# Linearity from repeated flux doubling

A sensor is linear when its dark-corrected mean signal is proportional to the light it receives. This page derives a test of linearity that uses two beams and two shutters and needs no reference detector. Comparing the two beams together with the two beams separately gives the change of responsivity over a factor of 2 in exposure. A chain of $k$ such comparisons gives the change over a factor of $2^k$. We derive this result and its errors, and then apply it to a model of a scientific CMOS camera.

## 1. Premises and notation

The **exposure** $x$ is the mean number of photoelectrons generated in one pixel during one frame. We take it to be proportional to the photon flux on the pixel. Whatever happens to the charge afterwards, in transfer, conversion to voltage and digitisation, counts as part of the response under test. Numbers of electrons are treated as pure numbers.

**P1. Fixed conditions.** Two beams, A and B, have the same spectrum and uniformly illuminate the same region of identical pixels. Each has its own shutter and attenuator, and is steady once it has been set. The integration time, temperature and camera settings stay fixed throughout the test.

**P2. Additivity.** The beams are mutually incoherent, and opening one shutter does not alter the other beam. If A gives the exposure $a$ and B gives the exposure $b$, the two together give $a+b$.

**P3. A single response curve.** The mean output of a pixel is $Y=Y_0+S(x)$, where $Y_0$ is the mean output with both shutters closed. The signal $S$ is a smooth function of the present exposure and does not depend on earlier frames. It obeys $S(0)=0$ and $S'(x)>0$ over the tested range.

**P4. Noise.** A single reading of a pixel has the variance $g^2(x+\sigma^2)$. Here $g$ is a constant conversion gain in output units per electron, the term $x$ is the Poisson variance of the photoelectron number, and $\sigma$ is the standard deviation of a dark reading, expressed in electrons. Readings from different pixels and from different frames are independent.

We define the **responsivity** $r$ and its logarithmic slope $n$ by

$$
r(x)=\frac{S(x)}{x},\qquad n(x)=\frac{d\ln r}{d\ln x}=\frac{xS'(x)}{S(x)}-1. \tag{1}
$$

Thus $r$ is the slope of the chord from the origin to the response curve. A linear sensor has constant $r$, and hence $n=0$.

## 2. One step: the addition ratio

The two shutters have four states: both closed, A open, B open, and both open. Call the mean outputs $Y_0$, $Y_A$, $Y_B$ and $Y_{AB}$. By P2 and P3, subtracting $Y_0$ from the other three gives $S(a)$, $S(b)$ and $S(a+b)$. The **addition ratio** is

$$
R=\frac{S(a+b)}{S(a)+S(b)}=\frac{Y_{AB}-Y_0}{Y_A+Y_B-2Y_0}. \tag{2}
$$

The right-hand side consists of outputs of the camera under test. Neither $a$ nor $b$ has to be known, which is why no reference detector is needed.

To interpret $R$, put $S(x)=x\,r(x)$ in each term and divide the numerator and the denominator by $a+b$:

$$
R=\frac{r(a+b)}{w\,r(a)+(1-w)\,r(b)},\qquad w=\frac{a}{a+b}. \tag{3}
$$

The ratio compares the responsivity at the combined exposure with a weighted mean of the responsivities at the separate exposures. If $r$ is constant, then $R=1$ for every pair of beams. A value $R\ne1$ therefore proves that the sensor is non-linear somewhere between the smaller of the two exposures and their sum.

Now make the beams equal. By P3 the signal is strictly increasing, so $Y_A=Y_B$ implies $a=b$. The camera can thus balance the beams even though its response curve is unknown. With $a=b=x$, the weighted mean in (3) becomes $r(x)$, and

$$
R(x)=\frac{S(2x)}{2S(x)}=\frac{r(2x)}{r(x)}. \tag{4}
$$

For equal beams, $R>1$ means that the responsivity is higher at $2x$ than at $x$, and $R<1$ means that it is lower.

## 3. Chaining the steps

Equation (4) links two exposures a factor of 2 apart. To cover a wider range, we start each step at the exposure where the previous one ended:

1. Set each beam to the lowest exposure $x_0$, using $Y_A=Y_B$ to balance them.
2. At step $j$, counted from $j=0$, record all four shutter states and form $R_j=R(x_j)$.
3. Raise each beam until it gives, by itself, the output that both beams together gave at step $j$.
4. Repeat until $k$ ratios have been recorded.

The third instruction sets $S(x_{j+1})=S(2x_j)$. Because $S$ is strictly increasing, this means $x_{j+1}=2x_j$. By induction the exposures form a ladder,

$$
x_j=2^j x_0,\qquad j=0,1,\dots,k. \tag{5}
$$

By (4), $R_j=r(x_{j+1})/r(x_j)$. In the product of successive ratios, each intermediate responsivity appears once in a numerator and once in a denominator, and cancels:

$$
P_k\equiv\prod_{j=0}^{k-1}R_j=\frac{r(x_1)}{r(x_0)}\,\frac{r(x_2)}{r(x_1)}\cdots\frac{r(x_k)}{r(x_{k-1})}=\frac{r(2^kx_0)}{r(x_0)}. \tag{6}
$$

This is the central result. **The product of $k$ addition ratios is the ratio of the responsivities at the two ends of a range $2^k$**, and the relative change of responsivity over that range is $P_k-1$. No expansion was used, so (6) holds for a non-linearity of any size that P3 allows.

Taking logarithms turns the product into a sum, which we use for the error analysis:

$$
L_k\equiv\ln P_k=\sum_{j=0}^{k-1}\ln R_j . \tag{7}
$$

We set $P_0=1$ and $L_0=0$. The partial products give the responsivity at every level of the ladder relative to the lowest one. Any other level $m$ can serve as the reference, since $r(x_k)/r(x_m)=P_k/P_m$.

The partial products also correct the signal. From (6),

$$
\frac{S(x_k)}{P_k}=r(x_0)\,x_k ,
$$

so dividing the signal at each level by its partial product gives a quantity proportional to the exposure.

As an example, take the power law $S\propto x^p$. Every step then gives $R=2^{p-1}$, and $P_k=2^{k(p-1)}$. The departure of $L_k$ from zero is $k$ times that of a single step.

## 4. What the chain leaves undetermined

**The scale.** Multiplying $S$ by a constant leaves (2) unchanged, and so does a change of the unit in which $x$ is expressed. The test therefore determines neither the conversion gain nor the quantum efficiency. To label the ladder in electrons, one level must be known from outside the test. The others then follow from (5).

**The response between the levels.** Consider the responsivity

$$
r(x)=r_0\left[1+\kappa\sin\!\left(2\pi\log_2\frac{x}{x_0}\right)\right],
$$

with a constant $r_0>0$ and a non-zero amplitude $\kappa$ small enough that $S'>0$ over the tested range. Doubling $x$ advances the argument of the sine by $2\pi$, so $r(2x)=r(x)$. This non-linear sensor gives $R=1$ for equal beams at every exposure. Equal-beam ratios of 1 are therefore necessary for linearity over a finite range, but they are not sufficient.

Unequal beams reveal this example. With $a=x_0$ and $b=2x_0$, equation (3) gives $R=1+\kappa\sin(2\pi\log_2 3)$, which differs from 1 because $\log_2 3$ is irrational. To obtain the response between the levels of the ladder, one needs further ratios of this kind or an added premise about the shape of $r$.

## 5. Random error of one step

Let each of the four outputs in (2) be estimated by an average of $M$ readings, where $M$ is the number of pixels times the number of frames per shutter state. Write the errors of the four averages as $e_0$, $e_A$, $e_B$ and $e_{AB}$. A hat marks an estimate formed from these averages.

By P4 the errors are independent, and each has the variance $g^2(x+\sigma^2)/M$ evaluated at the exposure of its own shutter state. For equal beams those exposures are $0$, $x$, $x$ and $2x$.

Take the logarithm of (2) and expand to first order in the errors, which requires them to be small compared with the signals:

$$
\ln\hat R-\ln R=\frac{e_{AB}-e_0}{S(2x)}-\frac{e_A+e_B-2e_0}{2S(x)}. \tag{8}
$$

We evaluate the noise to zeroth order in the non-linearity, which means putting $S(x)=gx$ in the two denominators. Both then equal $2gx$, and

$$
\ln\hat R-\ln R=\frac{e_{AB}-e_A-e_B+e_0}{2gx}.
$$

The same dark average enters the numerator and the denominator of (2). Its two contributions have been combined before squaring, and its net coefficient is $-1+2=+1$.

The variances of independent errors add, so the variance of $\ln\hat R$ is

$$
\frac{g^2\left[(2x+\sigma^2)+2(x+\sigma^2)+\sigma^2\right]}{4g^2x^2M}=\frac{x+\sigma^2}{Mx^2}.
$$

The gain has cancelled. For step $j$, with $M_j$ readings per shutter state, we write the result as

$$
u_j^2=\frac{v_j}{M_j},\qquad v_j=\frac{1}{x_j}+\frac{\sigma^2}{x_j^2}. \tag{9}
$$

Here $u_j$ is the standard deviation of $\ln\hat R_j$, which to first order is the relative standard deviation of $\hat R_j$. The first term of $v_j$ is shot noise and the second is the noise of the dark reading.

## 6. Random error of the chain

Let every step use fresh frames, including fresh dark frames, and let the frames used to set the attenuators be left out of the averages. By P4 the errors of different steps are then independent. The true responsivities cancel between neighbouring steps in (6), but the errors of their estimates do not, because they come from different frames.

Let $U_k$ be the standard deviation of $\hat L_k$, which to first order is the relative standard deviation of $\hat P_k$. From (7) and (9),

$$
U_k^2=\sum_{j=0}^{k-1}u_j^2=\sum_{j=0}^{k-1}\frac{v_j}{M_j}. \tag{10}
$$

The growth of $U_k$ with $k$ depends on how the readings are shared among the steps.

### Equal error at every step

Choose $M_j=v_j/u^2$, so that every step has the same error $u$. The sum (10) has $k$ equal terms, and

$$
U_k=u\sqrt{k}. \tag{11}
$$

**For independent steps of equal precision, the random error grows as $\sqrt k$.** Since $k=\log_2(x_k/x_0)$, it grows as the square root of the logarithm of the range.

### Equal number of readings at every step

Choose $M_j=M$ instead. On the ladder (5), the shot-noise term of $v_j$ halves from one step to the next, and the dark term falls by a factor of 4. Summing the two geometric series gives

$$
U_k^2=\frac1M\left[\frac{2\,(1-2^{-k})}{x_0}+\frac{4\,(1-4^{-k})\,\sigma^2}{3x_0^2}\right]. \tag{12}
$$

Because $v_j\le v_0/2^j$, the sum of the $v_j$ is less than $2v_0$. Hence $U_k<\sqrt2\,u_0$, however many steps are added at the bright end. With this schedule the error levels off, and the faintest step supplies more than half of the variance.

### Smallest error for a given total

Fix the total $M_{\rm tot}=\sum_j M_j$. The first schedule then has $u^2=\sum_jv_j/M_{\rm tot}$, and the second has $M=M_{\rm tot}/k$. Both give the same final variance, $U_k^2=k\sum_jv_j/M_{\rm tot}$.

To find the smallest variance, treat the $M_j$ as continuous and apply the Cauchy–Schwarz inequality to the sequences $\sqrt{v_j/M_j}$ and $\sqrt{M_j}$:

$$
\Big(\sum_j\sqrt{v_j}\Big)^2\le\Big(\sum_j\frac{v_j}{M_j}\Big)\Big(\sum_jM_j\Big)=U_k^2\,M_{\rm tot}.
$$

Equality holds when the two sequences are proportional. The best schedule and its error are therefore

$$
M_j\propto\sqrt{v_j},\qquad U_{k,\min}=\frac{\sum_j\sqrt{v_j}}{\sqrt{M_{\rm tot}}}. \tag{13}
$$

### Correlation between levels

For $m<k$, the sums $\hat L_m$ and $\hat L_k$ share their first $m$ terms, and the remaining terms of $\hat L_k$ are independent of those. It follows that

$$
\operatorname{Cov}(\hat L_k,\hat L_m)=U_m^2,\qquad \operatorname{Var}(\hat L_k-\hat L_m)=U_k^2-U_m^2. \tag{14}
$$

The points of a measured responsivity curve are thus correlated. A comparison of two levels carries the errors of the steps between them, while the errors of all lower steps cancel.

## 7. Setting errors and systematic errors

We now relax four conditions, one at a time and with the noise set to zero. In each case $\Delta L_k$ is the logarithm of the measured product minus the logarithm of the true responsivity ratio between the lowest and highest levels reached.

### Unequal beams

Let the beams at step $j$ be $x_j(1+\delta_j)$ and $x_j(1-\delta_j)$. Their sum is still $2x_j$, so the numerator of (2) is unchanged. In the Taylor expansion of the denominator the odd powers of $\delta_j$ cancel:

$$
S(a)+S(b)=2S(x_j)+\delta_j^2x_j^2S''(x_j)+O(\delta_j^4).
$$

Taking the logarithm and summing over the steps gives, to second order,

$$
\Delta L_k=-\sum_{j=0}^{k-1}\delta_j^2\,\frac{x_j^2S''(x_j)}{2S(x_j)}. \tag{15}
$$

The bias is quadratic in the imbalance and proportional to the curvature of the response. It vanishes for a linear sensor.

### Gaps between steps

Let the beams be equal, but let each new level miss its target by a fraction $\eta_j$, so that $x_j=2x_{j-1}(1+\eta_j)$ for $j=1,\dots,k-1$. Equation (4) still holds at each step, and the highest exposure reached is $2x_{k-1}$. Regrouping the factors of the product gives

$$
P_k=\frac{r(2x_{k-1})}{r(x_0)}\prod_{j=1}^{k-1}\frac{r(2x_{j-1})}{r(x_j)}. \tag{16}
$$

By the definition of $n$ in (1), the logarithm of the $j$th factor under the product sign is $-\eta_j\,n(x_j)$ to first order. If no gap exceeds $\eta$ in magnitude, then to that order

$$
\Delta L_k=-\sum_{j=1}^{k-1}\eta_j\,n(x_j),\qquad |\Delta L_k|\le\eta\sum_{j=1}^{k-1}|n(x_j)|. \tag{17}
$$

This shows why all four states are recorded at every step. If we used the two end signals and took the range to be $2^k$, we would obtain

$$
\frac{S(2x_{k-1})}{2^kS(x_0)}=\frac{r(2x_{k-1})}{r(x_0)}\prod_{j=1}^{k-1}(1+\eta_j),
$$

in which each gap enters with weight 1. In the product of addition ratios its weight has the magnitude $|n|$, which is zero for a linear sensor.

### A wrong dark level

Suppose that the subtracted dark level is too low by $gd$ at every step, where $d$ is an offset in electrons. Every signal $S$ is replaced by $S+gd$. Balancing and matching are unaffected, since they compare outputs that share the offset. The product cancels as before and leaves $[S(x_k)+gd]/\{2^k[S(x_0)+gd]\}$. Therefore

$$
\Delta L_k=\ln\frac{1+gd/S(x_k)}{1+gd/S(x_0)}\approx-\frac{d}{x_0}\left(1-2^{-k}\right), \tag{18}
$$

where the last form is of first order in $d/x_0$ and uses $S=gx$. The size of this bias is set by the lowest level. The ratios are the same as those of a sensor whose true responsivity is $r(x)+gd/x$, so they cannot separate the offset from a non-linearity of that form.

### Beams that do not add

Suppose that P2 fails by a fixed fraction $\varepsilon$, so that opening both shutters gives the exposure $(1+\varepsilon)(a+b)$. Matching the outputs now produces the ladder $x_{j+1}=2(1+\varepsilon)x_j$. Each measured ratio is

$$
\frac{S(x_{j+1})}{2S(x_j)}=(1+\varepsilon)\,\frac{r(x_{j+1})}{r(x_j)},
$$

and the product gains the factor $(1+\varepsilon)^k$:

$$
\Delta L_k=k\ln(1+\varepsilon)\approx k\varepsilon . \tag{19}
$$

This bias grows in proportion to $k$ and does not depend on the number of frames. To first order in $\varepsilon$, it exceeds the random error (11) once $k>(u/\varepsilon)^2$.

## 8. Range of validity

The product rule (6) rests on P1 to P3, with equal beams and matched levels, and it gives the responsivity ratios at the levels of the ladder. The random errors (9) to (14) need P4 and fresh frames as well. They are of first order in the noise and of zeroth order in the non-linearity. The $\sqrt k$ law (11) has the further condition that all steps are equally precise.

## 9. Numerical illustration: a model scientific CMOS camera

We test a model camera from 100 to 25600 electrons per pixel, a range of $2^8$ that takes $k=8$ steps. All its parameters are assumed, and the results belong to the model. Its response is

$$
S(x)=gx\left[1-\beta x-\frac{q}{x+x_c}\right]. \tag{20}
$$

The term in $\beta$ compresses large signals. The last term removes a charge $qx/(x+x_c)$, which approaches $q$ electrons when $x\gg x_c$. We assume $\beta$ = 1.0 × 10⁻⁶ per electron, $q$ = 2 electrons and $x_c$ = 100 electrons. The gain $g$ cancels from every result and needs no value.

Over the tested range the slope obeys $S'/g\ge1-2\beta x_8-q/x_c$. This lower bound is 0.929, so P3 is satisfied.

For the noise we assume $\sigma$ = 1.5 electrons, a region of 1024 pixels and 256 frames per shutter state at every step. This makes $M$ = 262144.

The table lists the noise-free ratios from (4), their running products, and the standard deviations from (9) and (12). The exposures are in electrons.

| Step $j$ | $x_j$ | $2x_j$ | $R_j-1$ (%) | $u_j$ (%) | $P_{j+1}-1$ (%) | $U_{j+1}$ (%) |
|---|---|---|---|---|---|---|
| 0 | 100 | 200 | 0.327 | 0.0197 | 0.327 | 0.0197 |
| 1 | 200 | 400 | 0.248 | 0.0139 | 0.576 | 0.0241 |
| 2 | 400 | 800 | 0.138 | 0.0098 | 0.715 | 0.0261 |
| 3 | 800 | 1600 | 0.025 | 0.0069 | 0.740 | 0.0270 |
| 4 | 1600 | 3200 | -0.103 | 0.0049 | 0.636 | 0.0274 |
| 5 | 3200 | 6400 | -0.291 | 0.0035 | 0.343 | 0.0276 |
| 6 | 6400 | 12800 | -0.629 | 0.0024 | -0.288 | 0.0277 |
| 7 | 12800 | 25600 | -1.289 | 0.0017 | -1.574 | 0.0278 |

**Responsivity.** The eight ratios multiply to $P_8$ = 0.98426. Direct evaluation of (20) gives $r(x_8)/r(x_0)$ = 0.98426, as (6) requires. The responsivity changes by -1.574 % over the whole range, with a relative standard deviation of 0.028 %.

The first four ratios exceed 1 and the last four are below 1, so the highest responsivity on the ladder is at $x_4$. Setting $r'=0$ puts the maximum of the model at $\sqrt{q/\beta}-x_c$ = 1314 electrons, between $x_3$ and $x_4$. From $x_4$ to $x_8$ the responsivity changes by -2.297 %, with a relative standard deviation of 0.0067 % from (14). This fall is larger in magnitude than the end-to-end change, in which the initial rise offsets part of it.

The plot below shows the responsivity of the model (20) relative to its value at $x_0$ = 100 electrons, with the noise-free running products $P_j-1$ as points. The points lie on the curve, as (6) requires, but sample it only at the levels of the ladder. The other two curves keep one non-linear term each: the charge loss produces the initial rise, and the compression produces the fall beyond the maximum at 1314 electrons.

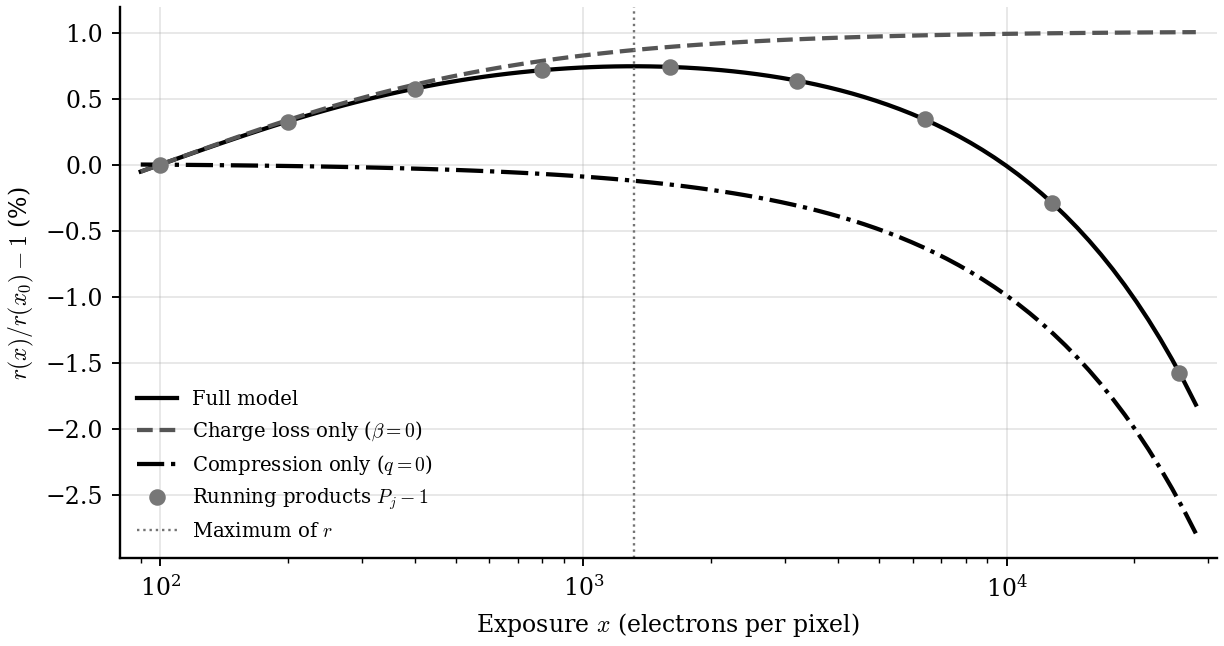

**Random error.** With the same number of frames at each step, $U_8/u_0$ = 1.41, just below the bound $\sqrt2$. To give every step the error $u_0$ instead, the frame count would fall from 256 at the first step to about 2 at the last. The total per shutter state would drop from 2048 to about 506 frames, and (11) would give $U_8=u_0\sqrt8$ = 0.056 %. Sharing the original 2048 frames according to (13) would give 0.022 %.

**Systematic error.** The next table gives the bias for an assumed size of each imperfection of Section 7.

| Imperfection | Assumed size | Equation | $\Delta L_8$ (%) |
|---|---|---|---|
| Unequal beams | $\delta_j$ = 5.0 % at every step | (15) | 0.0052 |
| Gaps between steps | $\eta$ = 0.50 % | (17) | at most 0.015 in magnitude |
| Wrong dark level | $d$ = 0.1 electron | (18) | −0.10 |
| Beams that do not add | $\varepsilon$ = 0.010 % | (19) | 0.080 |

The two setting errors each give a bias smaller than $U_8$ = 0.028 %, while the dark offset and the failure of additivity each give a larger one. By the first-order forms of (18) and (19), keeping each of these two below $U_8$ requires a dark level correct to 0.028 electron and beams that add to within 0.0035 %.